# Real-space resolution of a truncated scattering pattern

## Statement

Let $S(Q)$ be the structure factor of an isotropic amorphous solid and $G(r)$ its reduced pair distribution function. Let $G_{\rm c}(r)$ be the function obtained in place of $G$ when $S(Q)-1$ is cut off sharply at $Q_{\max}$. Under premises P1–P4 below, the following results hold.

**Convolution.** $G_{\rm c}$ is the convolution of $G$, continued to negative $r$ as an odd function, with the kernel

$$K(u)=\frac{\sin (Q_{\max}u)}{\pi u}. \tag{1}$$

**Width.** The full width at half maximum of $K$ is

$$\Delta r=\frac{2x_{\rm h}}{Q_{\max}}=\frac{3.79}{Q_{\max}}, \tag{2}$$

where $x_{\rm h}$ is the root of $\sin x=x/2$ between $0$ and $\pi$.

**Merging.** Two sharp coordination shells of equal area in $G$, a distance $d$ apart, give two copies of $K$ centred on the two bond lengths. The sum of these copies has a single central maximum when $d\le d_0$, with

$$d_0=\frac{2a_0}{Q_{\max}}=\frac{4.16}{Q_{\max}}=1.10\,\Delta r. \tag{3}$$

Here $a_0$ is the root of $(a^2-2)\sin a+2a\cos a=0$ between $\pi/2$ and $\pi$. For $d_0<d\le 2\pi/Q_{\max}$ the sum has a minimum at the midpoint and a maximum on each side. An equal Gaussian spread of the distances within each shell extends the merged range to larger $d$.

## Premises and conventions

The magnitude of the scattering vector is $Q=(4\pi/\lambda)\sin\theta$, where $\lambda$ is the wavelength and $2\theta$ the scattering angle. Angle brackets denote averages over the atoms. The abbreviation $s(x)=\sin x/x$ is used, with $s(0)=1$.

- **P1.** The scattering is elastic, and each photon is scattered once. The sample of $N$ atoms is isotropic and statistically homogeneous, with number density $\rho_0$, and is taken in the limit of large $N$. The scattering by the uniform mean density, which contracts to $Q=0$ in this limit, is removed from $S(Q)$.
- **P2.** The atomic form factors are real and share one dependence on $Q$, so that $f_i(Q)=z_i f_0(Q)$ with positive constants $z_i$.
- **P3.** $G(r)$ is absolutely integrable over $r>0$. Delta peaks of finite total area are allowed.
- **P4.** $S(Q)$ is known without noise for $0<Q\le Q_{\max}$ and enters the transform with unit weight. Above $Q_{\max}$, $S(Q)-1$ is replaced by zero.

## Derivation

### 1. The pattern as a sine transform

By P1 the amplitudes scattered by the atoms add, and the intensity in units of the scattering by one electron is

$$I=\sum_{i,j}f_if_j\,e^{\mathrm i\mathbf Q\cdot(\mathbf r_i-\mathbf r_j)}.$$

Isotropy allows each term to be averaged over the direction of $\mathbf Q$. Let $r_{ij}$ be the distance between atoms $i$ and $j$, and $\mu$ the cosine of the angle between $\mathbf Q$ and the line joining them. The average is $\frac{1}{2}\int_{-1}^{1}e^{\mathrm iQr_{ij}\mu}\,d\mu=s(Qr_{ij})$. Separating the terms with $i=j$ gives the Debye equation,

$$I(Q)=N\langle f^2\rangle+\sum_{i\ne j}f_if_j\,s(Qr_{ij}).$$

The structure factor is normalised as $S=1+(I/N-\langle f^2\rangle)/\langle f\rangle^2$. By P2 the common factor $f_0^2$ cancels in this ratio. The pair sum then becomes the integral of $s(Qr)$ over a weighted distribution of distances that does not depend on $Q$:

$$R(r)=\frac{1}{N\langle z\rangle^2}\sum_{i\ne j}z_iz_j\,\delta(r-r_{ij}).$$

For uncorrelated atoms the product $z_iz_j$ averages to $\langle z\rangle^2$, and $R=4\pi\rho_0r^2$. Removing this uniform part, as P1 prescribes, leaves

$$S(Q)-1=\int_0^\infty\left[R(r)-4\pi\rho_0r^2\right]\frac{\sin Qr}{Qr}\,dr.$$

Define $G(r)=R(r)/r-4\pi\rho_0r$ and $F(Q)=Q[S(Q)-1]$. Multiplication by $Q$ gives

$$F(Q)=\int_0^\infty G(r)\sin Qr\,dr. \tag{4}$$

The inverse of a sine transform is $2/\pi$ times the same transform taken over all positive $Q$. By P4 this integral stops at $Q_{\max}$, so the function recovered from the data is

$$G_{\rm c}(r)=\frac{2}{\pi}\int_0^{Q_{\max}}F(Q)\sin Qr\,dQ. \tag{5}$$

### 2. Truncation as a convolution

Insert (4) into (5). The range of $Q$ is finite and $G$ is absolutely integrable by P3, so Fubini's theorem permits the order of integration to be exchanged:

$$G_{\rm c}(r)=\int_0^\infty G(r')\left[\frac{2}{\pi}\int_0^{Q_{\max}}\sin Qr\,\sin Qr'\,dQ\right]dr'.$$

The product of sines is $2\sin Qr\sin Qr'=\cos Q(r-r')-\cos Q(r+r')$. Each cosine integrates to the kernel (1), because

$$\frac1\pi\int_0^{Q_{\max}}\cos Qu\,dQ=\frac{\sin(Q_{\max}u)}{\pi u}=K(u).$$

Therefore

$$G_{\rm c}(r)=\int_0^\infty G(r')\left[K(r-r')-K(r+r')\right]dr'.$$

Now set $G(-r')=-G(r')$ and substitute $r'\to-r'$ in the second term. That term becomes the integral of $G(r')K(r-r')$ over negative $r'$, and the two terms join into

$$G_{\rm c}(r)=\int_{-\infty}^{\infty}G(r')\,K(r-r')\,dr'. \tag{6}$$

This proves the first result.

### 3. Width of the kernel

The kernel can be written $K(u)=(Q_{\max}/\pi)\,s(Q_{\max}u)$. It is even, has the height $Q_{\max}/\pi$ at $u=0$, and vanishes at the nonzero multiples of $\pi/Q_{\max}$. Its shape follows from

$$s(x)=\int_0^1\cos xt\,dt,\qquad s'(x)=-\int_0^1t\sin xt\,dt.$$

For $0<x\le\pi$ the second integrand is positive inside the interval, so $s$ falls strictly from $1$ at $x=0$ to $0$ at $x=\pi$. For $x>\pi$, $|s|<1/\pi<1/2$. Hence $s(x)=1/2$ has one positive root, and solving $\sin x=x/2$ numerically gives $x_{\rm h}=1.8955$. The half-maximum points lie at $u=\pm x_{\rm h}/Q_{\max}$, which proves (2).

Outside the central lobe, $s$ is stationary where $\tan x=x$. The first such point is the minimum at $x_1=4.49$, where $s=-0.217$. A sharp peak in $G$ thus acquires a negative lobe on each side, at a distance $x_1/Q_{\max}$.

### 4. Profile of one shell

Describe a shell of mean radius $r_0$, spread $\sigma$ and strength $A>0$ by the odd contribution to $G$

$$A\left[\phi_\sigma(r-r_0)-\phi_\sigma(r+r_0)\right],\qquad \phi_\sigma(u)=\frac{e^{-u^2/2\sigma^2}}{\sigma\sqrt{2\pi}}.$$

The limit $\sigma\to0$ is a sharp shell of area $A$ in $G$, or area $Ar_0$ in $R$. Equations (4) and (5) are linear, so each shell can be transformed separately.

In (4), the substitution $r\to-r$ in the second Gaussian turns the integral into that of $A\phi_\sigma(r-r_0)\sin Qr$ over the whole axis. The Fourier transform of a Gaussian then gives

$$F(Q)=A\,e^{-\sigma^2Q^2/2}\sin Qr_0.$$

Inserting this into (5) and resolving the product of sines as before yields

$$G_{\rm c}(r)=A\left[P(r-r_0)-P(r+r_0)\right],\qquad P(u)=\frac1\pi\int_0^{Q_{\max}}e^{-\sigma^2Q^2/2}\cos Qu\,dQ. \tag{7}$$

For $\sigma=0$, $P=K$. For $\sigma>0$ the height of the profile is

$$P(0)=\frac{1}{\sigma\sqrt{2\pi}}\,\operatorname{erf}\frac{\sigma Q_{\max}}{\sqrt2}, \tag{8}$$

so the cut lowers the Gaussian by the factor $\operatorname{erf}(\sigma Q_{\max}/\sqrt2)$.

The first term in (7) will be called the direct term and the second, centred on $-r_0$, the mirror term. The Gaussian factor in $P$ is positive and does not increase from its initial value $1$. By the second mean value theorem for integrals, $P(u)=\sin(\xi u)/(\pi u)$ for some $\xi$ between $0$ and $Q_{\max}$. The mirror term therefore obeys

$$A\,|P(r+r_0)|\le\frac{A}{\pi(r+r_0)}. \tag{9}$$

### 5. Criterion for two shells

Take two shells of equal strength $A$ and equal spread $\sigma$ at $\bar r\pm d/2$. The criterion below concerns the sum of their direct terms; mirror terms and other contributions to $G_{\rm c}$ add to this sum. Introduce

$$x=Q_{\max}(r-\bar r),\quad a=Q_{\max}d/2,\quad \beta=\sigma Q_{\max},\quad t=Q/Q_{\max},\quad w(t)=e^{-\beta^2t^2/2}.$$

Since $\cos (x-a)t+\cos (x+a)t=2\cos at\cos xt$, the sum equals $\frac{2}{\pi}AQ_{\max}\,y(x)$, with

$$y(x)=\int_0^1w(t)\cos at\,\cos xt\,dt. \tag{10}$$

The function $y$ is even, so it is stationary at the midpoint. Its curvature there is $y''(0)=-C(a)$, where

$$C(a)=\int_0^1t^2w(t)\cos at\,dt. \tag{11}$$

Consider $0<a\le\pi$, so that the window $|x|\le\pi$ contains both shell positions $x=\pm a$. In this range the sign of $C$ decides the shape of $y$, as the following lemma shows.

**Lemma.** Let $\pi/2<a\le\pi$ and $t_0=\pi/(2a)$. If $v(t)$ is positive and $m(t)$ is strictly decreasing on $0<t<1$, then

$$\int_0^1m\,v\cos at\,dt>m(t_0)\int_0^1v\cos at\,dt.$$

*Proof.* Both $m(t)-m(t_0)$ and $\cos at$ are positive for $t<t_0$ and negative for $t_0<t<1$. Their product with $v$ therefore has a positive integral, which is the inequality.

**Merged shells, $C\ge0$.** Differentiating (10) gives

$$y'(x)=-x\int_0^1s(xt)\,t^2w(t)\cos at\,dt.$$

Let $0<x\le\pi$. By step 3, $s(xt)$ is positive and strictly decreasing for $0<t<1$. If $a\le\pi/2$, the integrand is positive. If $a>\pi/2$, the lemma with $m=s(xt)$ and $v=t^2w$ shows that the integral exceeds $s(xt_0)\,C(a)\ge0$. In both cases $y'(x)<0$. The window thus contains a single maximum, at the midpoint.

**Resolved shells, $C<0$.** This case requires $a>\pi/2$, and the midpoint is a local minimum. For $\sigma=0$, $y(0)=s(a)\ge0$. For $\sigma>0$, the lemma with $m=w$ and $v=1$ gives $y(0)>w(t_0)\,s(a)\ge0$. So $y$ rises from a non-negative value, and by the Riemann–Lebesgue lemma it tends to zero at large $|x|$. It therefore takes its greatest value at two points $x=\pm x_{\rm p}$, one on each side of the midpoint.

### 6. The threshold separation

$C(a)$ is positive for $a\le\pi/2$. It decreases strictly on $0<a\le\pi$, because there

$$C'(a)=-\int_0^1t^3w(t)\sin at\,dt<0.$$

For sharp shells $w=1$, and two integrations by parts give

$$C(a)=\frac{(a^2-2)\sin a+2a\cos a}{a^3}.$$

At $a=\pi$ this equals $-2/\pi^2$. There is consequently one root between $\pi/2$ and $\pi$, and its numerical value is $a_0=2.0816$. The shells are merged for $a\le a_0$ and resolved for $a_0<a\le\pi$. With $d=2a/Q_{\max}$, this proves (3). Because $a_0>x_{\rm h}$, two sharp shells separated by the full width $\Delta r$ are still merged.

For $\sigma>0$, apply the lemma at $a=a_0$ with $m=w$ and $v=t^2$. Its right-hand side vanishes by the definition of $a_0$, so $C(a_0)>0$. The merged range therefore extends beyond $a_0$, which completes the proof of the statement. If $C(\pi)<0$, (11) has one root $a_\sigma$ between $a_0$ and $\pi$, and the threshold is

$$d_\sigma=\frac{2a_\sigma}{Q_{\max}}>d_0. \tag{12}$$

Without the cut, the sum of the two Gaussians has the midpoint curvature $A\left[\phi_\sigma''(d/2)+\phi_\sigma''(-d/2)\right]$. Since $\phi_\sigma''(u)=(u^2-\sigma^2)\,\phi_\sigma(u)/\sigma^4$, that sum has a minimum at the midpoint when $d>2\sigma$.

## Numerical illustration: amorphous In₂O₃

Let a synchrotron pattern of amorphous In₂O₃ extend to $Q_{\max}$ = 25 Å⁻¹, and let P1–P4 apply. Equation (2) gives a kernel width $\Delta r$ = 0.152 Å, and the first negative lobes lie 0.180 Å from the centre. By (3), two sharp shells of equal area merge at separations up to $d_0$ = 0.167 Å.

Model the In–O bonds as two shells of equal strength, with an assumed mean length $\bar r$ = 2.2 Å, an assumed spread $\sigma$ = 0.05 Å, and an assumed separation of either 0.15 Å or 0.25 Å. The numbers that follow belong to this model.

Here $\beta=1.25$, and by (8) the cut lowers each Gaussian to 0.789 of its height. For a shell at $\bar r$, (9) limits the mirror term at the peak position to 1.1 % of the direct term. Equation (11) gives $C(\pi)=-0.110$, which is negative, so (12) applies with $a_\sigma=2.20$ and $d_\sigma$ = 0.176 Å.

| Separation $d$ (Å) | $a$ | $C(a)$ | Sum of direct terms |
|---|---|---|---|
| 0.15 | 1.875 | 0.0460 | one central maximum |
| 0.25 | 3.125 | −0.108 | two maxima |

Evaluating (5) with the mirror terms included leaves the sign of the curvature at $\bar r$ unchanged in both cases.

The wider pair is resolved, and its profile (10) falls at the midpoint to 0.31 of the maximum value. The maxima lie $2x_{\rm p}/Q_{\max}$ = 0.277 Å apart, which is more than the separation of the shells.

The closer pair has $d>2\sigma$, so it would show a minimum at the midpoint without the cut. Its merging at 25 Å⁻¹ is thus caused by the truncation. Solving $C=0$ for the cutoff at fixed $d$ and $\sigma$ shows that the minimum appears when $Q_{\max}$ is raised past 30.2 Å⁻¹.

Compared with the uncut Gaussians, which show two maxima at both separations, the profiles cut at $Q_{\max}$ = 25 Å⁻¹ keep two maxima for $d$ = 0.25 Å but only one for $d$ = 0.15 Å. The figure shows the sum of the direct terms divided by $A$, with $\bar r$ = 2.2 Å and $\sigma$ = 0.05 Å throughout. The cut also makes the minimum of the wider pair shallower and adds ripples on either side of the shells.

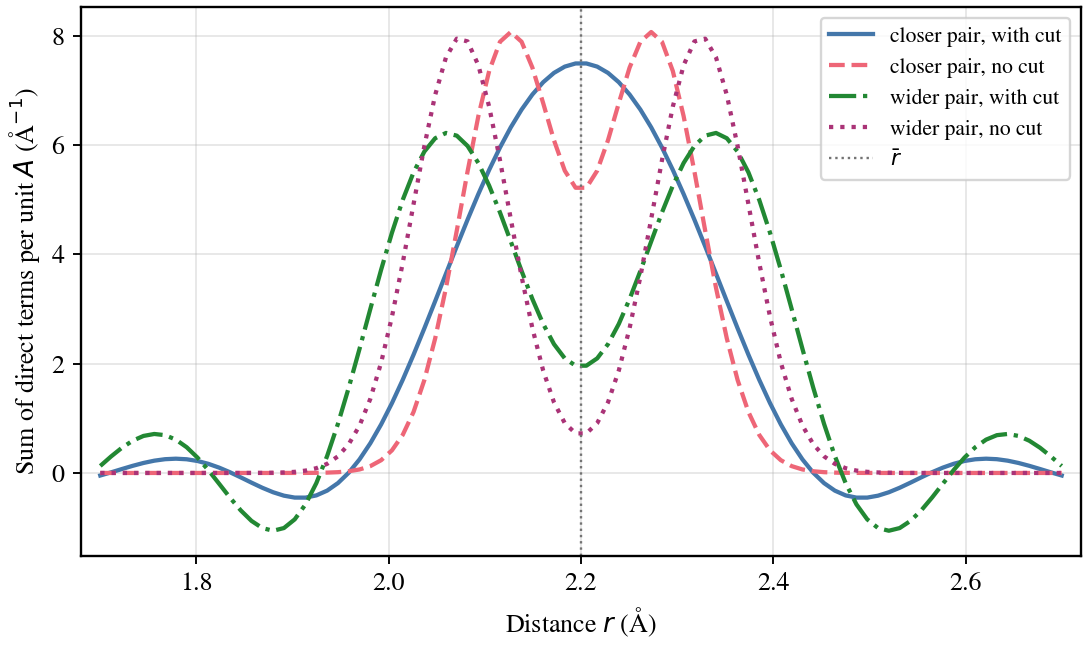

